# Orientational order of a polar molecule from its image field

A polar molecule near a dielectric surface polarises it, and the field of that polarisation acts back on the molecule. The interaction energy depends on the angle between the dipole and the surface normal, so thermal rotation is no longer isotropic. This page derives the resulting order parameter for a classical rotor at a fixed height:

$$\langle P_2\rangle=\frac34\left[\frac{1}{\sqrt b\,F(\sqrt b)}-\frac1b\right]-\frac12,\qquad b=\frac{g\,p^2}{64\pi\varepsilon_0 z^3k_BT},\qquad g=\frac{\varepsilon-1}{\varepsilon+1}.$$

Here $F$ is the Dawson function,

$$F(x)=e^{-x^2}\int_0^x e^{t^2}\,dt .$$

## Premises and conventions

1. The solid fills the half-space $w<0$. It is a linear, isotropic, homogeneous dielectric of relative permittivity $\varepsilon>1$ with a flat, sharp boundary at $w=0$. The half-space $w>0$ is vacuum.
2. The molecule is a point dipole of fixed magnitude $p$ at fixed height $z>0$. Its moment points from negative to positive charge. It has no polarisability, and no other molecule is near.
3. The dielectric is in equilibrium with each momentary orientation of the dipole, at constant temperature. Retardation is left out, so electrostatics with one value of $\varepsilon$ applies.
4. The molecule is a classical linear rotor in thermal equilibrium at temperature $T$. The image interaction is the one part of its energy that depends on orientation.

SI units are used. The angle $\theta$ lies between the dipole and the outward normal $\hat{\mathbf n}$, and $u=\cos\theta$. The order parameter is the thermal average of

$$P_2(u)=\frac{3u^2-1}{2}.$$

It equals $1$ if every dipole lies along the normal, in either sense, and $-1/2$ if every dipole lies parallel to the surface. For an isotropic distribution $\langle u^2\rangle=1/3$, so it equals $0$.

## Step 1: the image of a point charge

Put a charge $q$ at height $z$ on the $w$ axis. Let $R_1$ be the distance from the charge to the field point, and $R_2$ the distance from the mirror point at $w=-z$ to the field point. Try the potentials

$$\phi_{w>0}=\frac{1}{4\pi\varepsilon_0}\left(\frac{q}{R_1}+\frac{q'}{R_2}\right),\qquad
\phi_{w<0}=\frac{1}{4\pi\varepsilon_0}\frac{q''}{R_1}.$$

The first has the source $q$ as its one singularity in the vacuum, because the mirror point lies in the other half-space. The second has no singularity in the solid. Both vanish at infinity. What remains is to satisfy the two boundary conditions.

On the boundary $R_1=R_2=R$. Continuity of the potential gives

$$q+q'=q''.$$

The normal derivatives at $w=0$ are

$$\frac{\partial}{\partial w}\frac1{R_1}=\frac{z}{R^3},\qquad \frac{\partial}{\partial w}\frac1{R_2}=-\frac{z}{R^3}.$$

There is no free charge on the boundary, so the normal component of the displacement is continuous:

$$q-q'=\varepsilon q''.$$

Adding the two conditions gives $q''=2q/(\varepsilon+1)$. The first condition then gives

$$q'=q''-q=-\frac{\varepsilon-1}{\varepsilon+1}\,q=-g\,q .$$

By the uniqueness theorem of electrostatics, this is the solution. For a field point in the vacuum, the polarised solid therefore acts as a charge $-gq$ at the mirror point. Since $\varepsilon>1$, we have $0<g<1$.

## Step 2: the image of a dipole

A dipole is the limit of two charges $\pm q$ with separation $\mathbf d$, where $\mathbf d\to0$ at fixed $\mathbf p=q\mathbf d$. The equations are linear, so each charge has its own image. Reflection keeps the component of $\mathbf d$ parallel to the surface and reverses the normal one. The charges are multiplied by $-g$. Hence

$$\mathbf p'_\parallel=-g\,\mathbf p_\parallel,\qquad p'_n=+g\,p_n .$$

Choose the $x$ axis along the parallel component of the dipole. With components written as (parallel, normal),

$$\mathbf p=p(\sin\theta,\cos\theta),\qquad \mathbf p'=g\,p(-\sin\theta,\cos\theta).$$

A dipole standing upright has a parallel image. A dipole lying flat has an antiparallel one.

## Step 3: the image field at the molecule

The vector from the image to the molecule is $2z\,\hat{\mathbf n}$. The field of a point dipole $\mathbf p'$ at that displacement is

$$\mathbf E=\frac{1}{4\pi\varepsilon_0(2z)^3}\left[3\hat{\mathbf n}(\hat{\mathbf n}\cdot\mathbf p')-\mathbf p'\right].$$

The bracket has the parallel component $-p'_\parallel=gp\sin\theta$ and the normal component $2p'_n=2gp\cos\theta$. Since $4\pi\cdot 8=32\pi$,

$$\mathbf E=\frac{g\,p}{32\pi\varepsilon_0z^3}\,(\sin\theta,\;2\cos\theta).$$

The normal component carries the factor 2. This factor is the origin of the orientational preference.

## Step 4: the interaction energy

For charges $q_i$ in the presence of a linear dielectric, the reversible work of assembly at constant temperature is

$$W=\frac12\sum_i q_i\,\phi(\mathbf r_i).$$

Split $\phi$ into the vacuum potential of the charges themselves and the potential $\phi_{\rm im}$ of their images. The first part depends on the internal distances of the molecule alone. It is the same for every $\theta$ and $z$ and is dropped.

The image potential is smooth at the molecule. Expand it about the dipole's position. The net charge is zero, so the constant term cancels. The linear term gives, in the point-dipole limit,

$$U=\frac12\,\mathbf p\cdot\nabla\phi_{\rm im}=-\frac12\,\mathbf p\cdot\mathbf E .$$

Insert the field from Step 3:

$$U=-\frac{g\,p^2}{64\pi\varepsilon_0z^3}\left(\sin^2\theta+2\cos^2\theta\right)
=-\frac{g\,p^2}{64\pi\varepsilon_0z^3}\left(1+\cos^2\theta\right).$$

**Check of the factor 1/2.** The torque on the dipole follows from the field without any energy argument. In the sense of increasing $\theta$ it is

$$\tau=p_nE_\parallel-p_\parallel E_n=\frac{g\,p^2}{32\pi\varepsilon_0z^3}\left(\sin\theta\cos\theta-2\sin\theta\cos\theta\right)
=-\frac{g\,p^2}{32\pi\varepsilon_0z^3}\sin\theta\cos\theta .$$

Differentiating the energy gives the same expression for $-\partial U/\partial\theta$. The energy $-\mathbf p\cdot\mathbf E$, without the factor 1/2, would give twice this torque. The reason is that the image turns with the molecule: $\mathbf E$ is not an external field held fixed while the dipole rotates.

The energy has equal minima at $\theta=0$ and $\theta=\pi$, and a maximum at $\theta=\pi/2$. The difference between flat and upright is $g p^2/(64\pi\varepsilon_0z^3)$. Divided by $k_BT$, it is the parameter $b$:

$$\frac{U}{k_BT}=-b\,(1+u^2).$$

## Step 5: the distribution of orientations

By premise 3, $U$ is the free energy of the solid and molecule at a given orientation, so it enters the Boltzmann factor of the rotor. The kinetic energy of a linear rotor with moment of inertia $I$ is

$$K=\frac{L_\theta^2}{2I}+\frac{L_\varphi^2}{2I\sin^2\theta},$$

where $L_\theta$ and $L_\varphi$ are the momenta conjugate to the polar and azimuthal angles. The two Gaussian integrals over the momenta give

$$\sqrt{2\pi Ik_BT}\;\sqrt{2\pi Ik_BT\sin^2\theta}=2\pi Ik_BT\,\sin\theta .$$

The factor $\sin\theta\,d\theta$ becomes $du$ after reversal of the integration limits, and the moment of inertia cancels on normalisation. The part $e^{b}$ of the Boltzmann factor, which does not depend on angle, cancels too. The density of $u$ on $-1\le u\le1$ is therefore

$$f(u)=\frac{e^{bu^2}}{\int_{-1}^{1}e^{bs^2}\,ds}.$$

This density is even in $u$, so $\langle u\rangle=0$. The molecule has orientational order but no mean dipole moment along the normal. A first-rank average cannot detect this order, whereas the second-rank average $\langle P_2\rangle$ can.

## Step 6: the average in closed form

Evenness allows both integrals to run from 0 to 1. Define

$$Q(b)=\int_0^1e^{bu^2}\,du .$$

For $b>0$ substitute $t=\sqrt b\,u$:

$$Q(b)=\frac{1}{\sqrt b}\int_0^{\sqrt b}e^{t^2}\,dt=\frac{e^{b}F(\sqrt b)}{\sqrt b}.$$

The second moment needs one integration by parts. Since $u\,e^{bu^2}$ is the derivative of $e^{bu^2}/(2b)$,

$$\int_0^1u^2e^{bu^2}\,du=\left[\frac{u\,e^{bu^2}}{2b}\right]_0^1-\frac{1}{2b}\int_0^1e^{bu^2}\,du
=\frac{e^b-Q(b)}{2b}.$$

Divide by $Q(b)$ and insert its closed form:

$$\langle u^2\rangle=\frac{1}{2b}\left(\frac{e^b}{Q(b)}-1\right)
=\frac{1}{2\sqrt b\,F(\sqrt b)}-\frac{1}{2b}.$$

With $\langle P_2\rangle=\tfrac32\langle u^2\rangle-\tfrac12$ this becomes

$$\boxed{\;\langle P_2\rangle=\frac34\left[\frac{1}{\sqrt b\,F(\sqrt b)}-\frac1b\right]-\frac12\;}$$

## Step 7: growth with b and the two limits

**The order grows with $b$.** Differentiating the ratio of integrals for $\langle u^2\rangle$ brings down a factor $u^2$ in the numerator and in the denominator. Hence

$$\frac{d\langle P_2\rangle}{db}=\frac32\left(\langle u^4\rangle-\langle u^2\rangle^2\right).$$

The bracket is the variance of $u^2$, which is positive because $u^2$ is not constant over the distribution. The order parameter therefore rises steadily with $b$. At fixed $p$, $\varepsilon$ and $T$ it falls as the molecule moves away from the surface. At fixed height it falls on heating if $p$ and $\varepsilon$ are held constant.

**Small $b$.** Expand the exponential under both integrals:

$$\langle u^2\rangle=\frac{\frac13+\frac b5+\frac{b^2}{14}+\dots}{1+\frac b3+\frac{b^2}{10}+\dots}
=\frac13+\frac{4b}{45}+\frac{8b^2}{945}+\dots$$

The linear coefficient is $\frac15-\frac19=\frac4{45}$. The quadratic one is $\frac1{14}-\frac1{30}-\frac13\cdot\frac4{45}=\frac8{945}$. Therefore

$$\langle P_2\rangle=\frac{2b}{15}+\frac{4b^2}{315}+\dots$$

The ratio of the second term to the first is $2b/21$. To leading order, in terms of the physical quantities,

$$\langle P_2\rangle\simeq\frac{g\,p^2}{480\pi\varepsilon_0z^3k_BT}.$$

**Large $b$.** Set $v=b(1-u^2)$, which measures the distance from upright alignment. Then $du=-dv/(2b\sqrt{1-v/b})$, and the common factors cancel in

$$\langle1-u^2\rangle=\frac1b\;\frac{\int_0^b v\,e^{-v}(1-v/b)^{-1/2}\,dv}{\int_0^b e^{-v}(1-v/b)^{-1/2}\,dv}.$$

Split each integral at $v=b/2$. The upper part of the numerator integral is at most

$$b\,e^{-b/2}\int_{b/2}^{b}(1-v/b)^{-1/2}\,dv=\sqrt2\,b^2e^{-b/2},$$

which vanishes as $b\to\infty$. The upper part of the denominator integral is at most $\sqrt2\,b\,e^{-b/2}$ and vanishes too. In the lower parts the root factor lies between 1 and $\sqrt2$ and tends to 1 at each fixed $v$. By dominated convergence the two integrals tend to $\int_0^\infty ve^{-v}dv=1$ and $\int_0^\infty e^{-v}dv=1$. Since $P_2=1-\frac32(1-u^2)$,

$$\langle P_2\rangle\simeq1-\frac{3}{2b}.$$

The closed form and both leading limits compare as follows. The entries are values of the functions and refer to no material.

| $b$ | $\langle P_2\rangle$ | $2b/15$ | $1-3/(2b)$ |
|---|---|---|---|
| 1 | 0.144 | 0.133 | −0.500 |
| 4 | 0.557 | 0.533 | 0.625 |
| 16 | 0.903 | 2.13 | 0.906 |

At $b=1$ the linear form is the closer of the two limits. At $b=16$ the large-$b$ form is the closer one.

The closed form of $\langle P_2\rangle$ is compared with its two leading limits as a function of $b$, the only parameter on which it depends. It runs close to the linear form at the left end and close to the large-$b$ form at the right end. The linear form rises past 1, the largest value that the order parameter can have, while the closed form bends over and stays below it.

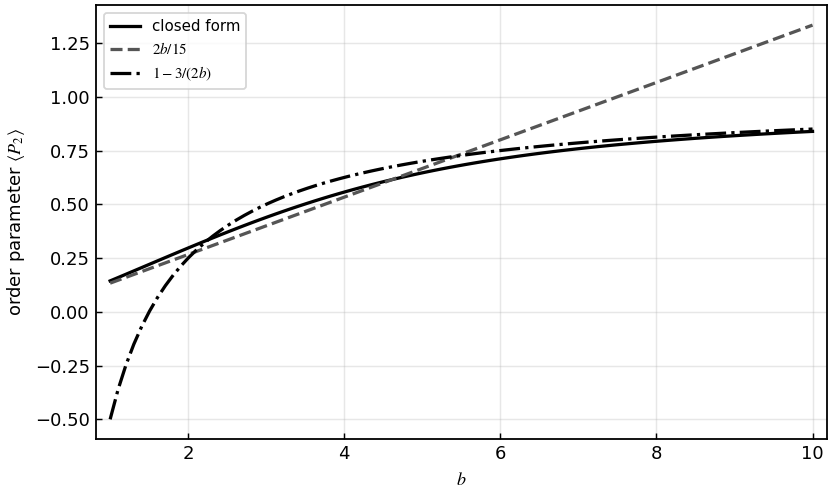

## Step 8: the attraction averaged over orientation

The same average gives the mean image energy. From $\langle u^2\rangle=(1+2\langle P_2\rangle)/3$,

$$\langle U\rangle=-k_BT\,b\,(1+\langle u^2\rangle)=-k_BT\,b\left(\frac43+\frac23\langle P_2\rangle\right).$$

The term with $4/3$ is the energy of an isotropic distribution. The term with $\langle P_2\rangle$ is the additional energy gained by alignment.

The force follows from the orientational free energy. Measured from its value at infinite height, this is

$$A(z)=-k_BT\ln\left[\frac12\int_{-1}^{1}e^{b(1+u^2)}\,du\right]=-k_BT\left[b+\ln Q(b)\right].$$

Here $Q'(b)/Q(b)=\langle u^2\rangle$, and $db/dz=-3b/z$ at constant temperature. The force along the outward normal is therefore

$$-\frac{dA}{dz}=k_BT\,(1+\langle u^2\rangle)\frac{db}{dz}=\frac{3\langle U\rangle}{z}.$$

It is negative, so the molecule is drawn towards the surface. Alignment strengthens the pull at a given $b$, because it makes $\langle U\rangle$ more negative.

## Numerical illustration: a model of HF above Si₃N₄

Take a polar diatomic rotor that stands for HF, above a dielectric half-space that stands for Si₃N₄, at 250 K. The model has three assumed parameters:

- a dipole moment $p$ of 1.8 D (assumed);
- a relative permittivity $\varepsilon$ of 7 (assumed);
- a height $z$ of 0.25 nm above the dielectric boundary (assumed).

The results below belong to this model and are not measured properties of HF or Si₃N₄.

**Image factor.** The permittivity gives $g=(\varepsilon-1)/(\varepsilon+1)=$ 0.750.

**Energy scale.** The energy difference between the flat and the upright dipole is

$$\Delta U=\frac{g\,p^2}{64\pi\varepsilon_0z^3},$$

which equals 6.07 meV. The thermal energy $k_BT$ is 21.5 meV. Their ratio is $b=$ 0.282.

**Order parameter.** The argument of the Dawson function is $\sqrt b=$ 0.531, and its value is $F(\sqrt b)=$ 0.441. The closed form gives

$\langle P_2\rangle=$ **0.0385**.

The leading term $2b/15$ gives 0.0375, which is 2.5 percent below the closed form. With the quadratic term the series gives 0.0386.

**What this order means.** The mean square cosine is 0.359, against 1/3 for free rotation without a surface. Per unit solid angle, an upright orientation is $e^b=$ 1.33 times as probable as a flat one. The mean image energy $\langle U\rangle$ is −8.24 meV.

**Height at which $b=1$.** Because $b$ varies as $z^{-3}$, it reaches 1 at the height $z\,b^{1/3}$, which is 0.164 nm. At that height the model's order parameter would be 0.144, the first entry of the table. At the assumed height the thermal energy exceeds the orientational energy difference, and the molecule rotates with a weak preference for the surface normal.